# Absorption of s and l ≥ 1 levels at threshold

## Premises

I treat a particle of mass $m$ in an attractive central potential of range $\lambda$. With $x=r/\lambda$ and energy $E=\dfrac{\hbar^2}{2m\lambda^2}\,\varepsilon$, the radial function $u=r\psi$ obeys

$$-u''+\frac{l(l+1)}{x^2}u+gVu=\varepsilon u,\qquad V=-w,\quad \varepsilon=-\kappa^2 .$$

I assume that $w$ is continuous and positive for $x>0$ and that $w\le C(1+1/x)e^{-\mu x}$ with $\mu>0$. At $g=g_c>0$ I assume a zero-energy solution $u$, regular at the origin, with $u\to x^{-l}$ at infinity. I write $\gamma=g-g_c$, $\{f,\phi\}=f\phi'-f'\phi$, and

$$M=\int_0^\infty w\,u^2dx,\qquad N=\int_0^\infty u^2dx .$$

$M$ is finite for every $l$. $N$ is finite for $l\ge1$ but diverges for $l=0$, where $u\to1$ and $\psi\propto1/r$. So zero is an eigenvalue at $g_c$ for $l\ge1$ and is none for $l=0$.

## Splitting off the odd power of κ

Without $w$, the decaying solution is $\sqrt{x}\,K_{l+1/2}(\kappa x)$. I scale it to start as $x^{-l}$ at the origin and call it $h_l(\kappa,x)$:

$$h_0=e^{-\kappa x},\qquad h_1=\Big(\frac1x+\kappa\Big)e^{-\kappa x}.$$

Since $K_\nu\propto I_{-\nu}-I_\nu$ for non-integer $\nu$, and $I_{\pm\nu}(t)$ is $t^{\pm\nu}$ times an even series,

$$h_l=p+c_l\kappa^{2l+1}q,\qquad c_l=\frac{(-1)^{l+1}}{(2l+1)!!\,(2l-1)!!},\quad(-1)!!=1 .$$

Here $p=x^{-l}+\dots$ and $q=x^{l+1}+\dots$ are entire in $\kappa^2$, and $\{p,q\}=2l+1$. With $w$ restored, the decaying solution $f$ satisfies

$$f(x)=h_l(x)-g\int_x^\infty\frac{p(x)q(y)-q(x)p(y)}{2l+1}\,w(y)f(y)\,dy .$$

Differentiating twice recovers the radial equation. For fixed $x>0$, the functions $p$ and $q$ grow no faster than a power times $e^{|\kappa|y}$, so iteration converges for $2|\kappa|<\mu$. The equation is linear and its kernel is even in $\kappa$. Hence $f=f^++c_l\kappa^{2l+1}f^-$, where $f^+$ and $f^-$ start the iteration from $p$ and $q$ and are analytic in $\kappa^2$ and $g$.

Let $\phi$ be the regular solution, with $\phi\sim\beta_0x^{l+1}$ at the origin. It is analytic in $\kappa^2$ and $g$. I fix the constant $\beta_0$ so that $\phi=u$ at $\kappa=0$, $g=g_c$. The Wronskian

$$F(\kappa,g)=\{f,\phi\}=A(\kappa^2,g)+c_l\kappa^{2l+1}B(\kappa^2,g)$$

is independent of $x$. A zero with $\operatorname{Re}\kappa>0$ is a bound state, because $f$ is then both regular and decaying.

## The three coefficients

**Coupling.** At $\kappa=0$, differentiation of the radial equation with respect to $g$ gives, at $g_c$,

$$\{u,\partial_g\phi\}'=-wu^2,\qquad \{\partial_gf,u\}'=wu^2 .$$

The first bracket vanishes at $0$, the second at infinity. Integrating each from its zero to $x$ and adding, I get $\partial_gF=-\int_0^x wu^2-\int_x^\infty wu^2=-M$.

**Energy, for $l\ge1$.** Differentiation with respect to $\kappa^2$ replaces the source $-w$ by $+1$:

$$\{u,\partial_{\kappa^2}\phi\}'=u^2,\qquad \{\partial_{\kappa^2}f^+,u\}'=-u^2 .$$

At large $x$, $\partial_{\kappa^2}f^+\simeq-x^{2-l}/[2(2l-1)]$, so the second bracket behaves as $x^{1-2l}/(2l-1)\to0$. Therefore $\partial_{\kappa^2}A=N$.

**Odd term.** At threshold $f^-\to x^{l+1}$ and $u\to x^{-l}$, so $B=\{f^-,u\}=-(2l+1)$. Thus

$$c_lB=(-1)^ld_l,\qquad d_l=\frac1{[(2l-1)!!]^2}.$$

## s levels

For $l=0$ the term linear in $\kappa$ leads:

$$0=F=-M\gamma+\kappa+O(\kappa^2+\gamma^2).$$

As $\partial_\kappa F=1\ne0$, the implicit function theorem gives one root near zero, real and analytic in $\gamma$:

$$\boxed{\kappa=M\gamma+O(\gamma^2),\qquad \varepsilon=-M^2\gamma^2+O(\gamma^3)\quad(\gamma>0).}$$

For $\gamma<0$ the same root has $\kappa<0$. Its solution grows as $e^{|\kappa|x}$, so the level has become a virtual state.

## Levels with l ≥ 1

Now

$$0=F=-M\gamma+N\kappa^2+(-1)^ld_l\kappa^{2l+1}+O(\kappa^4+\kappa^2|\gamma|+\gamma^2)$$

through the orders I need for the bound level. I put $\gamma=s^2$, $\kappa=sz$ and $\alpha=M/N$. Then $F/s^2=-M+Nz^2+O(s)$ is analytic in $s$ and $z$. At $s=0$ it has the simple root $z=\sqrt\alpha$, so $z$ is analytic in $s$. For $\gamma>0$ this gives

$$\boxed{\varepsilon=-\alpha\gamma+O(\gamma^{3/2}),\qquad -\alpha=\frac{\int Vu^2dx}{\int u^2dx}=\langle V\rangle .}$$

For $l=1$, $d_1=1$ and $N\kappa^2-\kappa^3=M\gamma$ to third order in $s$. Its solution is

$$\kappa=\sqrt\alpha\,s+\frac{\alpha s^2}{2N}+O(s^3),$$

and squaring gives

$$\boxed{\varepsilon=-\alpha\gamma-\frac{\alpha^{3/2}}{N}\gamma^{3/2}+O(\gamma^2)\qquad(l=1).}$$

For $l\ge2$ the odd term starts at $s^5$, so the error of the linear law is $O(\gamma^2)$.

For $\gamma<0$ I follow $s=-i\sqrt{|\gamma|}$. To leading order $\kappa=-ik$ with $k=\sqrt{\alpha|\gamma|}$, which makes $f$ outgoing. The even part $A$ is real for real $\kappa^2$, so the leading imaginary part comes from the odd term. Since $(-i)^{2l+1}=-i(-1)^l$,

$$\operatorname{Re}\varepsilon\simeq\alpha|\gamma|,\qquad \operatorname{Im}\varepsilon\simeq-\frac{d_l}{N}k^{2l+1}.$$

The corresponding $\kappa$ has a negative real part, so this is no eigenvalue. With $\varepsilon=\varepsilon_r-i\Gamma/2$, the ratio $\Gamma/\varepsilon_r$ scales as $k^{2l-1}$ and tends to zero: the level continues as a resonance.

## Illustration: a Debye-screened donor

I take a model hydrogenic donor in a doped semiconductor, with assumed effective mass 0.2 $m_e$ and assumed relative permittivity 10. Its attraction is $-e^2e^{-r/\lambda}/(4\pi\epsilon_0\epsilon_rr)$. Hence

$$w=\frac{e^{-x}}x,\qquad g=\frac{2\lambda}{a},\qquad a=\frac{4\pi\epsilon_0\epsilon_r\hbar^2}{me^2},$$

with $a$ = 2.65 nm. The thresholds of interest are near $a/\lambda$ = 1.1906 for 1s and 0.2202 for 2p.

To find $g_c$, $M$ and $N$, I expand $u=\sum_a c_a\chi_a$ with $\chi_a=h_l(\kappa,x)-h_l(a,x)$. In this expansion $a$ and $b$ denote dimensionless exponents, equal to 1 to 6 times an assumed step 0.8. The free operator gives

$$\Big(-\frac{d^2}{dx^2}+\frac{l(l+1)}{x^2}+\kappa^2\Big)\chi_b=(b^2-\kappa^2)h_l(b,x).$$

Projection on the $\chi_a$ yields $Kc=gUc$. To integrate terms that diverge singly at the origin, I multiply the integrand by $x^\eta$, continue each Gamma-function integral in $\eta$, add, and let $\eta\to0$. For $l=0$,

$$K_{ab}=\frac{(a-\kappa)(b-\kappa)}{a+b},\qquad U_{ab}=\ln\frac{(1+\kappa+a)(1+\kappa+b)}{(1+2\kappa)(1+a+b)} .$$

For $l=1$,

$$K_{ab}=\frac{a^2b^2-\kappa^2(a^2+ab+b^2)}{a+b}+\kappa^3,$$

$$U_{ab}=L(a,b)-L(a,\kappa)-L(\kappa,b)+L(\kappa,\kappa)-\tfrac12(a-\kappa)(b-\kappa),$$

$$L(s,t)=\tfrac12(s^2+t^2-1)\ln(1+s+t).$$

The smallest eigenvalue $g_l(\kappa)$ approximates the coupling of the lowest level of that $l$. At $\kappa=0$ I find $c$ from equal coefficients by two steps of inverse iteration, $c\to(K-\sigma g_cU)^{-1}Uc$, with an assumed shift factor $\sigma$ = 0.999. I scale $\sum_ac_a=1$, which enforces $u\to x^{-l}$. Then $M=c^TUc$, and for $l=1$, $N=\sum_{ab}c_ac_b\,ab/(a+b)$. The results are:

- 1s: $2/g_c$ = 1.1906, $M$ = 0.441.
- 2p: $2/g_c$ = 0.22022, $M$ = 0.0860, $N$ = 0.684.

I now make $\lambda$ larger than its critical value by 0.1 %, separately for each level, so $\gamma/g_c$ has the same value. The threshold laws give:

- 1s: $\kappa=M\gamma$ = 7.40 × 10⁻⁴, so $E$ = −2.11 × 10⁻⁵ meV.
- 2p, linear law: $E$ = −0.00151 meV.
- 2p, with the $\gamma^{3/2}$ term: $E$ = −0.00158 meV.

As a check, I put the predicted $\kappa$ back into the matrices. The ratio $[g_l(\kappa)-g_c]/\gamma$ is 0.998 for 1s and 0.997 for 2p, where the laws require 1. For the 1s virtual state I reverse the sign of $\kappa$; the ratio $[g_c-g_0(-\kappa)]/\gamma$ is 0.999.

With $\lambda$ instead smaller than critical by 0.1 %, the 2p level is a resonance. Its leading position is 0.00151 meV and its leading width $\Gamma$ is 1.50 × 10⁻⁴ meV.

The relative excess $\gamma/g_c$ of $\lambda$ over its critical value, taken separately for each level, is varied through zero in the figure, which shows the leading threshold laws for $m$ = 0.2 $m_e$ and $\epsilon_r$ = 10. The 1s energy touches zero with zero slope and is negative on both sides, but for $\gamma<0$ it belongs to the virtual state. The 2p energy crosses zero with a finite slope and passes from the bound level to the position of the resonance.

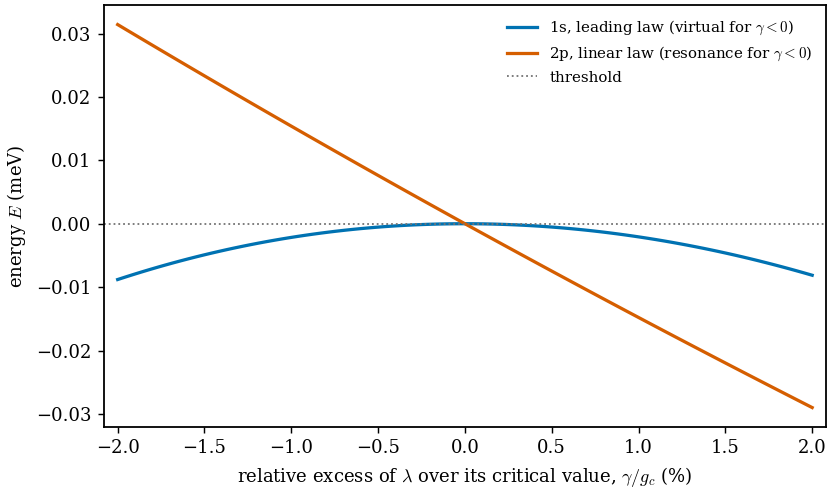

